\section{Node-voltage noise of an SRAM cell and its amplification by the loop gain}

\subsection{Premises and conventions}

A static random-access memory (SRAM) cell is taken to be two cross-coupled inverters with storage nodes 1 and 2 at voltages $V_1$ and $V_2$. Inverter $j$ is the one whose output drives node $j$; its input is the other node. Angle brackets denote averages over the noise, $T$ is the temperature and $k_B$ is Boltzmann's constant. Four premises fix the range of validity of the derivation.

(i) Each node has the same constant capacitance $C$ to a rail of fixed potential. There is no capacitance between the nodes, and the access transistors carry no current. Inverter $j$ feeds into node $j$ a current $J_j(V_1,V_2)$, set by the instantaneous voltages, together with a noise current $\eta_j(t)$. Conservation of charge then gives
\begin{equation}
C\,\frac{dV_j}{dt}=J_j(V_1,V_2)+\eta_j(t),\qquad j=1,2 .
\label{eq:charge}
\end{equation}

(ii) The noise-free cell has a stationary state $(V_1^*,V_2^*)$ at which $J_1=J_2=0$. The currents are replaced by their first-order expansions in the deviations $v_j=V_j-V_j^*$. The coefficients, evaluated in that state, are an output conductance $g>0$, equal for the two nodes, and two transconductances $g_{m1},g_{m2}\ge 0$:
\begin{equation}
g=-\frac{\partial J_1}{\partial V_1}=-\frac{\partial J_2}{\partial V_2},\qquad
g_{m1}=-\frac{\partial J_1}{\partial V_2},\qquad
g_{m2}=-\frac{\partial J_2}{\partial V_1}.
\label{eq:coeff}
\end{equation}
If $v_2$ is held fixed, the condition $J_1=0$ gives $v_1=-(g_{m1}/g)\,v_2$, and likewise for the other inverter. The magnitudes of the static inverter gains, the loop gain $L$ and its square root $r$ are therefore
\begin{equation}
A_1=\frac{g_{m1}}{g},\qquad A_2=\frac{g_{m2}}{g},\qquad L=A_1A_2,\qquad r=\sqrt{L}.
\label{eq:gains}
\end{equation}

(iii) The noise currents have zero mean and are stationary, white, mutually independent and of equal strength. That strength does not depend on $v_1$ or $v_2$:
\begin{equation}
\langle\eta_j(t)\,\eta_l(t')\rangle=2\gamma k_BTg\,\delta_{jl}\,\delta(t-t').
\label{eq:noise}
\end{equation}
Spectral densities are one-sided, so that a variance is the integral of the density over frequencies from zero to infinity. Each current then has the density $4\gamma k_BTg$. The dimensionless factor $\gamma>0$ measures the total noise current at a node in relation to the Nyquist noise of a resistor of conductance $g$, which corresponds to $\gamma=1$.

(iv) The loop gain satisfies $L<1$, which is shown below to be the condition for stability, and the noise has acted since the remote past.

\subsection{Linear equations and stability}

With premise (ii), Eq.~\eqref{eq:charge} becomes
\begin{equation}
C\,\frac{dv_1}{dt}=-g\,(v_1+A_1v_2)+\eta_1,\qquad
C\,\frac{dv_2}{dt}=-g\,(v_2+A_2v_1)+\eta_2 .
\label{eq:linear}
\end{equation}
We divide by $g$ and introduce the node time constant $\tau=C/g$, the reduced time $\theta=t/\tau$ and the noise voltages $\xi_j=\eta_j/g$. With column vectors $\mathbf v$ and $\boldsymbol\xi$ and the unit matrix $\mathsf I$,
\begin{equation}
\frac{d\mathbf v}{d\theta}=-\mathsf M\,\mathbf v+\boldsymbol\xi,\qquad
\mathsf M=\mathsf I+\mathsf N,\qquad
\mathsf N=\begin{pmatrix}0&A_1\\ A_2&0\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Since $\delta(t-t')=\delta(\theta-\theta')/\tau$, the prefactor in Eq.~\eqref{eq:noise} is divided by $g^2\tau=gC$, and
\begin{equation}
\langle\xi_j(\theta)\,\xi_l(\theta')\rangle=2s\,\delta_{jl}\,\delta(\theta-\theta'),\qquad
s=\frac{\gamma k_BT}{C}.
\label{eq:s}
\end{equation}

Without noise, an initial deviation evolves as $\mathbf v(\theta)=\mathsf G(\theta)\,\mathbf v(0)$ with the propagator $\mathsf G(\theta)=e^{-\mathsf M\theta}=e^{-\theta}e^{-\mathsf N\theta}$. Because $\mathsf N^2=r^2\,\mathsf I$, the even terms of the exponential series for $e^{-\mathsf N\theta}$ sum to $\mathsf I\cosh r\theta$ and the odd terms to $-\mathsf N\,r^{-1}\sinh r\theta$. Hence
\begin{equation}
\mathsf G(\theta)=e^{-\theta}
\begin{pmatrix}
\cosh r\theta&-A_1\,r^{-1}\sinh r\theta\\
-A_2\,r^{-1}\sinh r\theta&\cosh r\theta
\end{pmatrix},
\label{eq:G}
\end{equation}
where $r^{-1}\sinh r\theta$ stands for its limit $\theta$ when $r=0$. For $r>0$ the entries are combinations of $e^{-(1-r)\theta}$ and $e^{-(1+r)\theta}$, and for $r=0$ they are multiples of $e^{-\theta}$ and $\theta e^{-\theta}$. All of them decay if $L<1$. If $L\ge1$, then $G_{11}\ge\tfrac12e^{(r-1)\theta}\ge\tfrac12$ for $\theta\ge0$, and a deviation of node 1 does not decay. The inequality $L<1$ is thus necessary and sufficient for asymptotic stability of the linear equations.

\subsection{The stationary covariance}

Variation of constants solves Eq.~\eqref{eq:matrix} as the sum of a propagated initial value and a convolution of $\mathsf G$ with the noise. By premise (iv) the first part has decayed, which leaves
\begin{equation}
\mathbf v(\theta)=\int_0^\infty\mathsf G(u)\,\boldsymbol\xi(\theta-u)\,du .
\label{eq:conv}
\end{equation}
The mean of $\mathbf v$ vanishes with that of $\boldsymbol\xi$, so the covariance matrix has the entries $\Sigma_{jl}=\langle v_jv_l\rangle$. Inserting Eq.~\eqref{eq:conv} for both factors gives a double integral, and the delta function of Eq.~\eqref{eq:s} removes one integration:
\begin{equation}
\Sigma=2s\int_0^\infty\mathsf G(u)\,\mathsf G^{\mathsf T}(u)\,du .
\label{eq:Sigma}
\end{equation}
For $A_1=A_2=0$ the propagator is $e^{-u}\mathsf I$ and $\Sigma=s\,\mathsf I$. This identifies $s$ as the variance of either node without feedback. It does not contain $g$, because the noise strength and the relaxation rate are both proportional to $g$.

For general gains, $d\mathsf G/du=-\mathsf M\mathsf G$ and the product rule give
\begin{equation}
\frac{d}{du}\bigl(\mathsf G\mathsf G^{\mathsf T}\bigr)
=-\mathsf M\,\mathsf G\mathsf G^{\mathsf T}-\mathsf G\mathsf G^{\mathsf T}\,\mathsf M^{\mathsf T}.
\label{eq:product}
\end{equation}
We integrate from zero to infinity. The left side yields $-\mathsf I$, since $\mathsf G(0)=\mathsf I$ and $\mathsf G$ vanishes at infinity. Multiplication by $-2s$ and use of Eq.~\eqref{eq:Sigma} lead to the Lyapunov equation
\begin{equation}
\mathsf M\,\Sigma+\Sigma\,\mathsf M^{\mathsf T}=2s\,\mathsf I .
\label{eq:lyap}
\end{equation}
As $\Sigma_{21}=\Sigma_{12}$, there are three unknowns. The two diagonal entries of Eq.~\eqref{eq:lyap}, divided by 2, read
\begin{equation}
\Sigma_{11}+A_1\Sigma_{12}=s,\qquad \Sigma_{22}+A_2\Sigma_{12}=s,
\label{eq:diag}
\end{equation}
and the off-diagonal entry reads
\begin{equation}
2\Sigma_{12}+A_2\Sigma_{11}+A_1\Sigma_{22}=0 .
\label{eq:off}
\end{equation}
The zero on the right expresses the independence of the two sources. Eliminating $\Sigma_{11}$ and $\Sigma_{22}$ by means of Eq.~\eqref{eq:diag} gives $2(1-A_1A_2)\Sigma_{12}+(A_1+A_2)s=0$. The coefficient of $\Sigma_{12}$ is positive by premise (iv), so the solution is unique:
\begin{equation}
\Sigma_{12}=-\,s\,\frac{A_1+A_2}{2(1-A_1A_2)} .
\label{eq:cov}
\end{equation}
The node voltages are anticorrelated as soon as either gain is nonzero. Substitution into the first of Eqs.~\eqref{eq:diag} gives the result,
\begin{equation}
\operatorname{var}(v_1)=\Sigma_{11}
=\frac{\gamma k_BT}{C}\left[1+\frac{A_1(A_1+A_2)}{2(1-A_1A_2)}\right].
\label{eq:main}
\end{equation}
The variance of $v_2$ follows by exchanging $A_1$ and $A_2$. Neither variance is less than $s$. Their difference is $\Sigma_{11}-\Sigma_{22}=s\,(A_1^2-A_2^2)/[2(1-L)]$, so the node driven by the inverter of higher gain has the larger variance.

\subsection{Contributions of the two sources}

By Eq.~\eqref{eq:Sigma}, $\Sigma_{11}$ is the sum of an integral over $G_{11}^2$, due to the source at node 1, and an integral over $G_{12}^2$, due to the source at node 2. We write $\cosh^2ru=(\cosh2ru+1)/2$ and $\sinh^2ru=(\cosh2ru-1)/2$ and use $\int_0^\infty e^{-2u}\cosh2ru\,du=1/[2(1-L)]$. The two parts are
\begin{equation}
2s\int_0^\infty G_{11}^2\,du=s\left[1+\frac{L}{2(1-L)}\right],\qquad
2s\int_0^\infty G_{12}^2\,du=\frac{s\,A_1^2}{2(1-L)} .
\label{eq:parts}
\end{equation}
Their sum reproduces Eq.~\eqref{eq:main}, because $L+A_1^2=A_1(A_1+A_2)$. The first part is the node's own noise, increased by its return around the loop; it depends on the gains through their product. The second part is the noise of the other node, transmitted by inverter 1 and increased by the factor $1/(1-L)$. With the loop opened by setting $A_2=0$, the variance is $s(1+A_1^2/2)$, which is finite for every finite $A_1$.

The loop gain $L$ is varied in the figure, which shows $\operatorname{var}(v_1)/s$ from Eq.~\eqref{eq:main} on a logarithmic scale for fixed $A_1=3$ and $A_1=1$, with $A_2=L/A_1$, and for equal gains $A_1=A_2=\sqrt L$. The lowest curve is the node's own noise, the first part in Eq.~\eqref{eq:parts}; the others exceed it by the noise transmitted from node 2, which at a given $L$ grows as $A_1^2$. All four curves rise steeply as $L$ approaches 1.

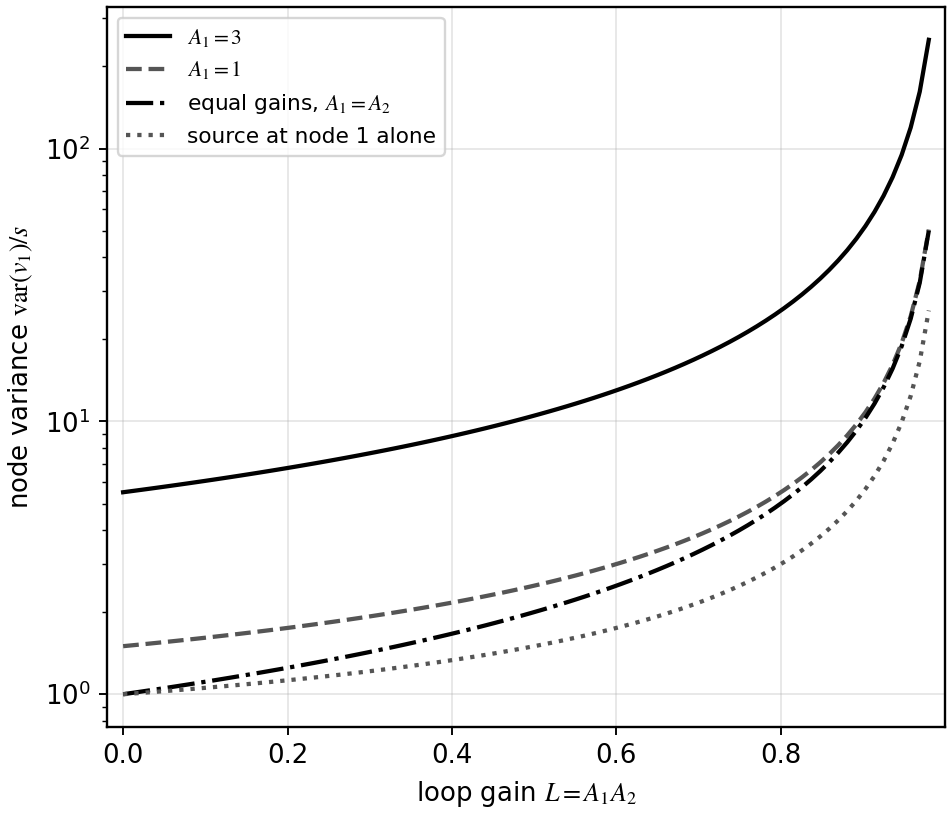

\subsection{Divergence at unit loop gain}

The first part in Eq.~\eqref{eq:parts} is a lower bound on $\Sigma_{11}$. The variance of the linear model therefore diverges as $L$ approaches 1 from below, however the loop gain is divided between the inverters. At fixed $A_1>0$,
\begin{equation}
\lim_{L\to1^-}(1-L)\operatorname{var}(v_1)=\frac{s}{2}\,\bigl(1+A_1^2\bigr).
\label{eq:limit}
\end{equation}

To find the motion responsible, take both gains positive and form $w_\pm=\sqrt{A_2}\,v_1\pm\sqrt{A_1}\,v_2$. Adding and subtracting the two rows of Eq.~\eqref{eq:matrix} with these weights gives
\begin{equation}
\frac{dw_\pm}{d\theta}=-(1\pm r)\,w_\pm+\sqrt{A_2}\,\xi_1\pm\sqrt{A_1}\,\xi_2 .
\label{eq:modes}
\end{equation}
Each equation has the propagator $e^{-(1\pm r)u}$ and a white source of strength $2s(A_1+A_2)$. The argument that led to Eq.~\eqref{eq:Sigma} then yields
\begin{equation}
\operatorname{var}(w_\pm)=2s(A_1+A_2)\int_0^\infty e^{-2(1\pm r)u}\,du
=\frac{s\,(A_1+A_2)}{1\pm r}.
\label{eq:modevar}
\end{equation}
At fixed $A_1$ the weighted sum $w_+$ keeps a finite variance as $L\to1$. The divergence belongs to the weighted difference $w_-$, whose relaxation time $\tau/(1-r)=\tau(1+r)/(1-L)$ grows without bound.

The order of the pole in Eq.~\eqref{eq:limit} can be traced in the spectrum. For a component proportional to $e^{2\pi\mathrm ift}$, with $x=2\pi f\tau$, Eq.~\eqref{eq:matrix} becomes $(\mathsf M+\mathrm ix\,\mathsf I)\,\hat{\mathbf v}=\hat{\boldsymbol\xi}$, where hats denote complex amplitudes. Inversion gives
\begin{equation}
\hat v_1=\frac{(1+\mathrm ix)\,\hat\xi_1-A_1\hat\xi_2}{(1-r+\mathrm ix)(1+r+\mathrm ix)} .
\label{eq:transfer}
\end{equation}
Each $\xi_j$ has the spectral density $4\gamma k_BT/g=4s\tau$. The densities of independent sources add, each weighted by the squared modulus of its transfer function, so that $v_1$ has the density
\begin{equation}
S_1(f)=4s\tau\,\frac{1+A_1^2+x^2}{\bigl[x^2+(1-r)^2\bigr]\bigl[x^2+(1+r)^2\bigr]} .
\label{eq:spectrum}
\end{equation}
Its value at zero frequency, $4s\tau(1+A_1^2)/(1-L)^2$, has a pole of second order at $L=1$. The lower corner frequency lies at $x=1-r=(1-L)/(1+r)$ and vanishes linearly. The product of this height and this width has a pole of first order, as does the variance.

\subsection{Small gains and equal gains}

In the stable range, the fraction in Eq.~\eqref{eq:main} has a numerator that does not decrease and a denominator that does not increase when either gain is raised. If neither gain exceeds a number $a<1$, it follows that
\begin{equation}
0\le\frac{\operatorname{var}(v_1)}{s}-1\le\frac{a^2}{1-a^2}.
\label{eq:bound}
\end{equation}
The excess variance of a single node is thus of second order in small gains, whereas the covariance in Eq.~\eqref{eq:cov} is of first order. For equal gains, $A_1=A_2=A$, the upper bound is attained with $a=A$, and
\begin{equation}
\Sigma_{11}=\Sigma_{22}=\frac{s}{1-A^2},\qquad
\frac{\Sigma_{12}}{\Sigma_{11}}=-A,\qquad
\operatorname{var}(v_1-v_2)=\frac{2s}{1-A}.
\label{eq:equal}
\end{equation}
The last relation follows from $\operatorname{var}(v_1-v_2)=\Sigma_{11}+\Sigma_{22}-2\Sigma_{12}$. The variance of a node reaches twice its value without feedback at $A=1/\sqrt2$.

\subsection{Numerical illustration: hold state at nominal supply}

Consider a model complementary cell between ground and a supply $V_{DD}$, with n- and p-channel transistors that are mirror images of each other. Let $V_G$ and $V_D$ be the gate and drain voltages relative to the source, with signs reversed for the p-channel devices, and let $U=k_BT/q$, where $q$ is the elementary charge. A conducting transistor, with $V_G$ above the threshold $V_t$ and $V_D<V_G-V_t$, and a blocking transistor, with $V_G<V_t$, are assumed to carry the currents
\begin{equation}
\begin{aligned}
I_{\mathrm{on}}(V_G,V_D)&=\beta\left[(V_G-V_t)V_D-\tfrac12V_D^2\right],\\
I_{\mathrm{off}}(V_G,V_D)&=I_0\,e^{(V_G-V_t)/(nU)}\bigl(1-e^{-V_D/U}\bigr).
\end{aligned}
\label{eq:devices}
\end{equation}
Here $\beta$ is the current factor, $I_0$ the subthreshold current scale and $n$ the slope factor. With node 1 low and node 2 high, the currents into the nodes are
\begin{equation}
\begin{aligned}
J_1&=I_{\mathrm{off}}(V_{DD}-V_2,\,V_{DD}-V_1)-I_{\mathrm{on}}(V_2,V_1),\\
J_2&=I_{\mathrm{on}}(V_{DD}-V_1,\,V_{DD}-V_2)-I_{\mathrm{off}}(V_1,V_2).
\end{aligned}
\label{eq:J}
\end{equation}
Both vanish at $V_1^*=\Delta$, $V_2^*=V_{DD}-\Delta$ if the offset $\Delta$ satisfies
\begin{equation}
\beta\Delta\left(V_{DD}-V_t-\tfrac32\Delta\right)=I_{\mathrm{off}}(\Delta,\,V_{DD}-\Delta)\equiv I_\ell ,
\label{eq:hold}
\end{equation}
where $I_\ell$ is the leakage current through each inverter. Differentiating Eqs.~\eqref{eq:J} according to Eq.~\eqref{eq:coeff} gives the same coefficients at both nodes,
\begin{equation}
\begin{aligned}
g&=\beta\,(V_{DD}-V_t-2\Delta)+\frac{I_0}{U}\,e^{(\Delta-V_t)/(nU)}\,e^{-(V_{DD}-\Delta)/U},\\
g_m&=\beta\Delta+\frac{I_\ell}{nU}.
\end{aligned}
\label{eq:ggm}
\end{equation}
The output conductances are equal, as premise (ii) requires, and Eq.~\eqref{eq:equal} applies with $A=g_m/g$.

We take $T=300\,\mathrm K$ and a nominal supply $V_{DD}=0.8\,\mathrm V$. The assumed parameters of the model are $V_t=0.25\,\mathrm V$, $\beta=0.2\,\mathrm{mA/V^2}$, $I_0=400\,\mathrm{nA}$, $n=1.5$, $C=0.2\,\mathrm{fF}$ and $\gamma=1$; the values that follow are those of this linearized model. Equation~\eqref{eq:hold} gives $\Delta=5.77\,\mu\mathrm V$ and $I_\ell=0.634\,\mathrm{nA}$. This offset is below both $V_t$ and $(V_{DD}-V_t)/2$, so each transistor is in the regime assigned to it. Equation~\eqref{eq:ggm} gives $g=0.110\,\mathrm{mS}$ and $g_m=17.5\,\mathrm{nS}$, whence $\tau=1.82\,\mathrm{ps}$ and
\begin{equation}
A_1=A_2=A=1.59 \times 10^{-4},\qquad L=2.53 \times 10^{-8}.
\label{eq:numgain}
\end{equation}
The gains are small because both terms of $g_m$ scale with the leakage current, through Eq.~\eqref{eq:hold}, while $g$ contains the channel conductance of a conducting transistor.

Without feedback the root-mean-square noise of a node is $\sqrt s=4.55\,\mathrm{mV}$. Feedback raises the variance of a node by the fraction
\begin{equation}
\frac{\operatorname{var}(v_1)}{s}-1=\frac{A^2}{1-A^2}=2.53 \times 10^{-8},
\label{eq:numexcess}
\end{equation}
and the variance of the difference voltage by the larger fraction $A/(1-A)=1.59 \times 10^{-4}$. The difference voltage has a standard deviation of $6.44\,\mathrm{mV}$, and its mean magnitude $V_{DD}-2\Delta$ is $124$ times as large. With the two gains kept equal, doubling the variance of a node would require them to be higher by a factor of $4400$. In the hold state of this model the node variance therefore equals $\gamma k_BT/C$ to better than one part in a million.